# Störmer cutoff rigidity of a dipole field

The **cutoff rigidity** is a value of momentum per unit charge below which a particle from far away cannot reach a given point of a magnetic dipole field from a given direction. It sets a lower limit on the rigidity, and so on the energy, of the primary cosmic rays that pass that point and can go on to cause soft errors. It follows from two constants of the motion, without solving for the trajectory.

## 1. Premises and conventions

**Premises.**

- **P1.** The magnetic field is that of a static point dipole at the centre of a planet. There is no electric field.
- **P2.** The particle is a classical, relativistic point charge $q$ of rest mass $m$. It moves under the Lorentz force, without collisions, radiation or change of charge.
- **P3.** A particle is a *primary* if its trajectory, followed backward in time, reaches arbitrarily large distances from the dipole.

**Coordinates.** SI units are used. The origin is at the dipole. The $z$ axis defines north, and the dipole moment points south: $\boldsymbol\mu=-\mu\,\hat{\mathbf z}$ with $\mu>0$. The cylindrical coordinates $(\rho,\phi,z)$ are right-handed, so $\hat{\boldsymbol\phi}$ points east. With $r$ the distance from the origin and $\lambda$ the magnetic latitude,

$$\rho=r\cos\lambda,\qquad z=r\sin\lambda,\qquad u\equiv\cos\lambda .$$

The planet has radius $a$. The point of observation lies off the axis, so $0<u\le1$ there.

**Rigidity.** For momentum of magnitude $p$, the rigidity $R$ and the sign $\sigma$ of the charge are

$$R=\frac{pc}{|q|},\qquad \sigma=\frac{q}{|q|}. \tag{1}$$

$R$ is a voltage. A proton with $pc=1$ GeV has $R=1$ GV.

**Direction.** Let $\hat{\mathbf t}=\mathbf p/p$ be the direction of motion. The particle arrives *from* the direction $-\hat{\mathbf t}$. Let that direction have zenith angle $\theta$, measured from the outward radial, and azimuth $\alpha$, measured from north through east. Its eastward component is $\sin\theta\sin\alpha$. Define

$$k=-\sigma\,\hat{\mathbf t}\cdot\hat{\boldsymbol\phi}=\sigma\sin\theta\sin\alpha,\qquad -1\le k\le1 . \tag{2}$$

For a positive particle, $k$ is the direction cosine of arrival from the east:

| Arrival from | Motion | $k$ for $q>0$ |
|---|---|---|
| eastern horizon | westward | $+1$ |
| zenith | downward | $0$ |
| western horizon | eastward | $-1$ |

The first form in (2) defines $k$ at each off-axis point of a trajectory, and $k$ varies along the trajectory.

## 2. The field and its flux function

By P1,

$$\mathbf B=\frac{\mu_0}{4\pi}\,\frac{3(\boldsymbol\mu\cdot\hat{\mathbf r})\hat{\mathbf r}-\boldsymbol\mu}{r^3}
=\frac{C}{r^3}\left(\hat{\mathbf z}-\frac{3z}{r}\,\hat{\mathbf r}\right),\qquad C=\frac{\mu_0\mu}{4\pi}.$$

Insert $\hat{\mathbf r}=(\rho\,\hat{\boldsymbol\rho}+z\,\hat{\mathbf z})/r$ and $r^2=\rho^2+z^2$:

$$B_\rho=-\frac{3C\rho z}{r^5},\qquad B_\phi=0,\qquad B_z=\frac{C(\rho^2-2z^2)}{r^5}. \tag{3}$$

In the equatorial plane the field points north and has magnitude $C/r^3$. Call its value on the surface $B_0$, so that $C=B_0a^3$.

Define the flux function

$$\psi=-\frac{C\rho^2}{r^3}=-\frac{C\cos^2\lambda}{r}. \tag{4}$$

Differentiate, using $\partial r/\partial\rho=\rho/r$ and $\partial r/\partial z=z/r$:

$$\frac{\partial\psi}{\partial\rho}=-\frac{2C\rho}{r^3}+\frac{3C\rho^3}{r^5}=\rho B_z,\qquad
\frac{\partial\psi}{\partial z}=\frac{3C\rho^2z}{r^5}=-\rho B_\rho . \tag{5}$$

Hence $\mathbf B\cdot\nabla\psi=\rho B_\rho B_z-\rho B_zB_\rho=0$, and $\psi$ is constant along a field line. By (4), the field line that crosses the equatorial plane at distance $La$ is

$$r=La\cos^2\lambda . \tag{6}$$

## 3. Two constants of the motion

By P2 the equation of motion is

$$\frac{d\mathbf p}{dt}=q\,\mathbf v\times\mathbf B,\qquad \mathbf p=\frac{m\mathbf v}{\sqrt{1-v^2/c^2}} . \tag{7}$$

**Magnitude of the momentum.** The force is perpendicular to $\mathbf v$, and $\mathbf p$ is parallel to $\mathbf v$. Thus

$$\frac{d(p^2)}{dt}=2q\,\mathbf p\cdot(\mathbf v\times\mathbf B)=0 .$$

So $p$, $v$ and $R$ are constant. With path length $ds=v\,dt$, equation (7) becomes

$$\frac{d\hat{\mathbf t}}{ds}=\frac{\sigma c}{R}\;\hat{\mathbf t}\times\mathbf B . \tag{8}$$

Mass, charge and momentum enter the shape of the path through $R$ and $\sigma$. One cutoff in rigidity therefore serves all species with the same sign of charge.

**Canonical angular momentum.** The $z$ component of $\mathbf r\times\mathbf p$ is $\rho p_\phi$, where $p_\phi=\mathbf p\cdot\hat{\boldsymbol\phi}$. Since $\mathbf v\times\mathbf p=0$, its rate of change is the torque about the axis:

$$\frac{d(\rho p_\phi)}{dt}=q\rho\,(\mathbf v\times\mathbf B)_\phi=q\rho\,(v_zB_\rho-v_\rho B_z).$$

Replace the field components by (5):

$$\frac{d(\rho p_\phi)}{dt}=-q\left(v_z\frac{\partial\psi}{\partial z}+v_\rho\frac{\partial\psi}{\partial\rho}\right)=-q\,\frac{d\psi}{dt}.$$

The last step holds because $\psi$ depends on neither $t$ nor $\phi$. Therefore

$$J=\rho p_\phi+q\psi \tag{9}$$

is constant. From (2), $p_\phi=-\sigma pk$. With (4) and $q=\sigma|q|$,

$$-\frac{\sigma J}{p}=k\,r\cos\lambda+\frac{|q|C}{p}\,\frac{\cos^2\lambda}{r}. \tag{10}$$

## 4. Störmer units

The coefficient $|q|C/p$ in (10) is the square of a length. Define the **Störmer length** $\ell$ and the rigidity scale $M$ by

$$\ell^2=\frac{|q|C}{p}=\frac{cC}{R}=a^2\,\frac{M}{R},\qquad
M=\frac{cC}{a^2}=\frac{\mu_0\mu c}{4\pi a^2}=cB_0a . \tag{11}$$

$M$ is a property of the planet. The length $\ell$ is fixed along a trajectory and shrinks as $R^{-1/2}$ from one trajectory to another. Measure distance in units of $\ell$, and scale the second constant likewise:

$$x=\frac r\ell=\frac ra\sqrt{\frac RM},\qquad g=-\frac{\sigma J}{2p\ell}. \tag{12}$$

Dividing (10) by $\ell$ gives the **Störmer integral**

$$2g=k\,x\,u+\frac{u^2}{x}. \tag{13}$$

Along a trajectory $x$, $u$ and $k$ change, while $g$ keeps its value. On the axis $\rho=0$ and $\psi=0$, so $J=0$. A trajectory with $g\ne0$ therefore stays off the axis.

## 5. Allowed and forbidden regions

Fix $g$ and solve (13) for the direction cosine:

$$k=\frac{2g}{xu}-\frac{u}{x^2}. \tag{14}$$

A point $(x,\lambda)$ of the meridian half-plane is **allowed** if (14) gives $|k|\le1$, and **forbidden** otherwise. Since $k$ is a component of a unit vector, the trajectory stays in the allowed region. Multiply each of the two inequalities by $ux^2>0$.

**Condition $k\ge-1$.** It reads $ux^2+2gx-u^2\ge0$. The two roots have product $-u<0$, so one is positive and one is negative. The condition is thus $x\ge x_1$, with

$$x_1=\frac{-g+\sqrt{g^2+u^3}}{u}=\frac{u^2}{g+\sqrt{g^2+u^3}}. \tag{15}$$

**Condition $k\le1$.** It reads $ux^2-2gx+u^2\ge0$. For $g\le0$ no term is negative, and the condition holds at all $x>0$. For $g>0$ and $g^2\le u^3$ the discriminant is not positive, and again it holds at all $x$. For $g>0$ and $g^2>u^3$ it fails in a gap $x_2<x<x_3$, with

$$x_2=\frac{u^2}{g+\sqrt{g^2-u^3}},\qquad x_3=\frac{g+\sqrt{g^2-u^3}}{u}. \tag{16}$$

Comparison of the denominators in (15) and (16) gives $x_1<x_2$. At a latitude with a gap, the allowed points form an inner band $x_1\le x\le x_2$ and an outer ray $x\ge x_3$. At a latitude without a gap they form the single ray $x\ge x_1$.

### Case $g>1$: a closed barrier

Here $g^2>1\ge u^3$, so the gap exists at every latitude. As $u$ grows, the numerator of $x_2$ grows and its denominator falls, so $x_2$ increases. The numerator of $x_3$ falls and its denominator grows, so $x_3$ decreases. The gap is therefore narrowest at the equator, $u=1$:

$$x_2\le g-\sqrt{g^2-1}\;<\;1\;<\;g+\sqrt{g^2-1}\le x_3 . \tag{17}$$

The strict inequalities hold because the two equatorial values have product 1 and the larger exceeds $g$.

The whole sphere $x=1$ is then forbidden. Equation (13) shows this directly: on that sphere $2g=ku+u^2\le2$, which contradicts $g>1$. A trajectory is continuous and cannot jump across the sphere. Hence:

**Lemma 1.** A particle with $g>1$ that is at $x<1$ at one instant satisfies $x\le g-\sqrt{g^2-1}$ at all earlier and later times. By P3 it is not a primary.

### Case $g\le1$: an open passage

For $g\le0$ there is no gap, and each allowed point is joined to infinity by a radial line of allowed points.

For $0<g\le1$ the same radial line serves for points on an outer ray and for points at latitudes without a gap. From a point of an inner band, move radially inward to the curve $x=x_1(u)$. This curve is continuous and allowed at every latitude, so it can be followed to the equator. There $g^2\le1=u^3$, the gap is absent, and the ray $x\ge x_1$ leads to infinity. Hence:

**Lemma 2.** For $g\le1$, each allowed point is joined to infinity by a path within the allowed region.

The value $g=1$ separates the two cases. At this value $x_2=x_3=1$ on the equator, and the inner and outer regions touch there.

## 6. The cutoff

Now fix the point of observation $(r,\lambda)$ and the direction cosine $k$ at arrival, and let the rigidity vary. By (12) the scaled distance $x$ of the point grows as $\sqrt R$. Equation (13) then assigns a value of $g$ to each rigidity. Lemma 1 excludes the rigidities for which both $x<1$ and $g>1$.

**Step 1: a quadratic for $g-1$.** Put $y=1/x$. Subtract 2 from (13) and multiply by $y$:

$$2y\,(g-1)=u^2y^2-2y+ku=u^2\,(y-y_+)(y-y_-), \tag{18}$$

$$y_\pm=\frac{1\pm\sqrt{1-ku^3}}{u^2}. \tag{19}$$

Both roots are real, because $ku^3\le1$.

**Step 2: choice of root.** At $y=1$ the quadratic equals $u^2+ku-2\le0$. It opens upward, so $y=1$ lies between its roots:

$$y_-\le1\le y_+ .$$

For $x<1$, that is $y>1$, the factor $y-y_-$ is positive. The sign of $g-1$ is then the sign of $y-y_+$. Conversely, $y>y_+$ implies $y>1$. The pair of conditions $x<1$ and $g>1$ is therefore equivalent to the single condition $x<x_c$, where

$$x_c=\frac1{y_+}=\frac{u^2}{1+\sqrt{1-ku^3}}\le1 . \tag{20}$$

**Step 3: the remaining rigidities.** For $x_c\le x<1$, Step 2 gives $g\le1$, and Lemma 2 applies. For $x\ge1$, either $g\le1$ and Lemma 2 applies, or $g>1$ and by (17) the point lies on an outer ray. In each case the allowed region joins the point to infinity. The two constants of the motion thus raise no closed barrier for $x\ge x_c$.

**Step 4: return to rigidity.** From (12), $R=Mx^2/(r/a)^2$, which increases with $x$. So $x<x_c$ is the same as $R<R_c$, with

$$\boxed{\,R_c=\frac{M\cos^4\lambda}{(r/a)^2\left[1+\sqrt{1-k\cos^3\lambda}\,\right]^2}\,},\qquad M=cB_0a . \tag{21}$$

This is the **Störmer cutoff rigidity**. The ratio $r/a$ is the distance in planet radii, and $k$ is given by (2).

**Content and range.** Under P1–P3, no primary with $R<R_c$ arrives at the given point from the given direction. The derivation holds at any speed below $c$ and for either sign of charge. The condition $R\ge R_c$ is necessary for arrival. Lemma 2 does not make it sufficient, since it supplies a path through allowed points and not a solution of (8). Absorption by the body of the planet removes trajectories and adds none, so it leaves the necessary condition intact.

## 7. Motion in the equatorial plane

By (3), $B_\rho=0$ at $z=0$. A particle moving in that plane feels no force along $z$ and stays in the plane. There $u=1$, and (14) becomes

$$k=\frac{2g}{x}-\frac1{x^2}=g^2-\left(g-\frac1x\right)^2,\qquad \left(\frac{dr}{ds}\right)^2=1-k^2 . \tag{22}$$

The second relation states that $\hat{\mathbf t}$ is a unit vector. For $g>0$, $k$ has its maximum $g^2$ at $x=1/g$.

**The limiting orbit.** At the point where the barrier closes, $g=1$ and $x=1$, so $k=1$. A positive particle there moves due west. Since $-\hat{\boldsymbol\phi}\times\hat{\mathbf z}=-\hat{\boldsymbol\rho}$, the force points toward the dipole. By (8) and (11) the radius of curvature is

$$\frac{R}{cB}=\frac{R\,\ell^3}{cC}=\ell .$$

It equals the distance from the dipole, so the orbit is a circle. The Störmer length is the radius of this circular orbit. A particle arriving at the cutoff has the same $J$ as a particle of equal charge and momentum on that circle.

**A case where the bound is attained.** Take vertical arrival at the equator. Then $k=0$ at the point of observation, which by (22) lies at $x=1/(2g)$. Equation (20) gives $x_c=1/2$, so $R>R_c$ means $0<g<1$.

At all larger $x$, (22) gives $0<k\le g^2$, and therefore

$$\left|\frac{dr}{ds}\right|\ge\sqrt{1-g^4}>0 .$$

Followed backward in time, the particle recedes without a turning point and reaches arbitrarily large distances. It is a primary. For vertical arrival at the equator, $R>R_c$ is thus sufficient, and the bound (21) cannot be raised.

## 8. Consequences

**Vertical cutoff.** For arrival from the zenith, $k=0$ and the bracket in (21) equals 2:

$$R_v=\frac M4\,\frac{\cos^4\lambda}{(r/a)^2}=\frac{M}{4L^2}. \tag{23}$$

The second form uses (6). The vertical cutoff is constant along a field line and is the same for both signs of charge. At fixed $r$ it is greatest at the equator and tends to zero toward the poles. At fixed latitude it falls as $r^{-2}$.

**East–west asymmetry.** Write $w=\sqrt{1-ku^3}$. For $w>0$, $\partial w/\partial k=-u^3/(2w)$, and (21) gives

$$\frac{\partial\ln R_c}{\partial k}=-\frac{2}{1+w}\,\frac{\partial w}{\partial k}=\frac{u^3}{w\,(1+w)}>0 . \tag{24}$$

For positive particles the cutoff is therefore highest from the eastern horizon and lowest from the western horizon. By (2), the two directions exchange roles for negative particles. At $r=a$ on the equator, the cutoffs for a positive particle from the east, the zenith and the west are

$$M,\qquad \frac M4,\qquad \frac{M}{(1+\sqrt2)^2}=(3-2\sqrt2)\,M .$$

**Cone of excluded directions.** Fix the rigidity instead, with $x<1$ at the point of observation. By (13), $g$ increases with $k$, so $g>1$ is equivalent to

$$k>k_c=\frac{2}{xu}-\frac{u}{x^2}. \tag{25}$$

For $-1\le k_c<1$, the excluded arrival directions of positive particles fill a cone of half-angle $\arccos k_c$ about the eastward direction. For $k_c<-1$ all directions are excluded. For $k_c\ge1$ the barrier excludes none.

**Cutoff energy.** The total energy is $E=\sqrt{p^2c^2+m^2c^4}$, and $pc=|q|R$. The kinetic energy and the speed are

$$T=\sqrt{(qR)^2+m^2c^4}-mc^2,\qquad \frac vc=\frac{|q|R}{T+mc^2}. \tag{26}$$

$T$ increases with $R$, so the cutoff in rigidity is a cutoff in kinetic energy for each species.

## 9. Numerical illustration: vertical protons at 45° magnetic latitude

Take a model Earth with an assumed radius $a$ = 6400 km and an assumed equatorial surface field $B_0$ = 3 × 10⁻⁵ T. The results below belong to this model. Protons arrive from the zenith at $r=a$ and $\lambda$ = 45°.

**Rigidity scale.** From (11), $M=cB_0a$ = 57.6 GV. The coefficient in the vertical cutoff (23) is $M/4$ = 14.4 GV.

**Cutoff rigidity.** Here $k=0$ and $\cos^2\lambda=1/2$. By (6) the site lies on the field line $L=2$, and (23) gives

$R_v=M/16$ = **3.60 GV**.

By (20), $x_c=1/4$. At the cutoff the Störmer length is therefore $4a$, and the barrier closes on the equatorial circle of that radius.

How does the cutoff change with the latitude of the site and the direction of arrival? The plot shows (21) for protons at $r=a$, with $M$ = 57.6 GV, arriving from the eastern horizon, the zenith and the western horizon. All three cutoffs fall toward the pole and draw together, the ratio of the eastern to the western cutoff shrinking from 5.83 at the equator to 1.44 at the marked latitude of 45°.

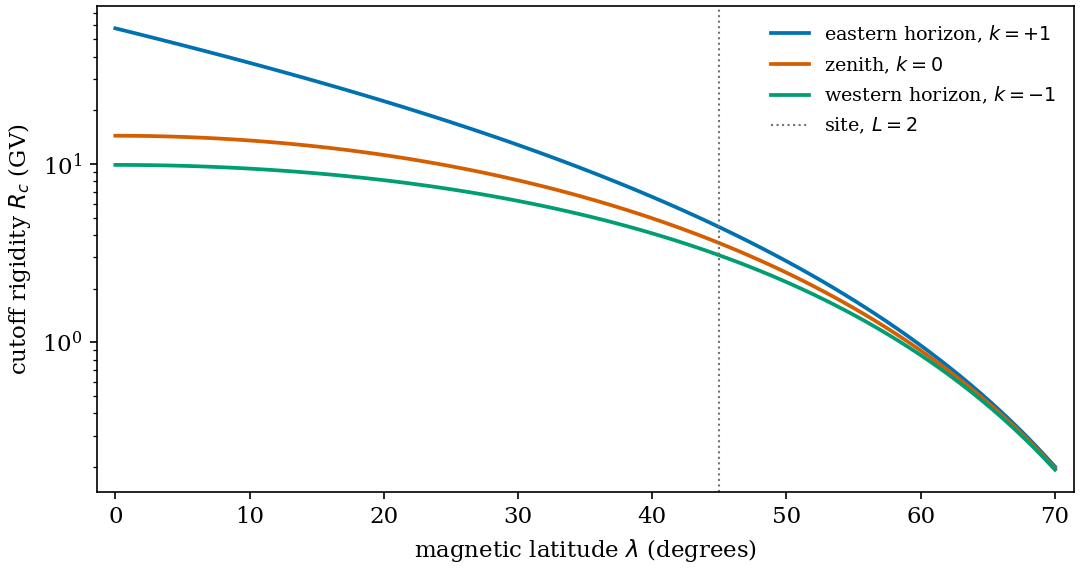

**The two sides of the cutoff.** For a vertical proton at this site, (12) and (13) give $x=\sqrt{R/M}$ and $g=1/(4x)$. Two trial rigidities, one on each side of $R_v$, give:

| $R$ (GV) | $T$ (GeV) | $\ell/a$ | $x$ | $g$ |
|---|---|---|---|---|
| 3 | 2.21 | 4.38 | 0.228 | 1.10 |
| 4 | 3.17 | 3.79 | 0.264 | 0.948 |

The first proton has $g>1$ and $x<1$. By Lemma 1, its whole trajectory lies within 2.84 planet radii of the centre. By (17), a primary with the same $R$ and $g$ comes no closer than 6.75 planet radii. The second proton has $g<1$, so by Lemma 2 no closed barrier separates the site from infinity.

**Cutoff energy.** For the proton, $q=e$ and $mc^2$ = 0.938 GeV. At $R=R_v$, equation (26) gives $v/c$ = 0.968 and

$T$ = **2.78 GeV**.

In this model, no primary proton with a kinetic energy below 2.78 GeV arrives vertically at 45° magnetic latitude.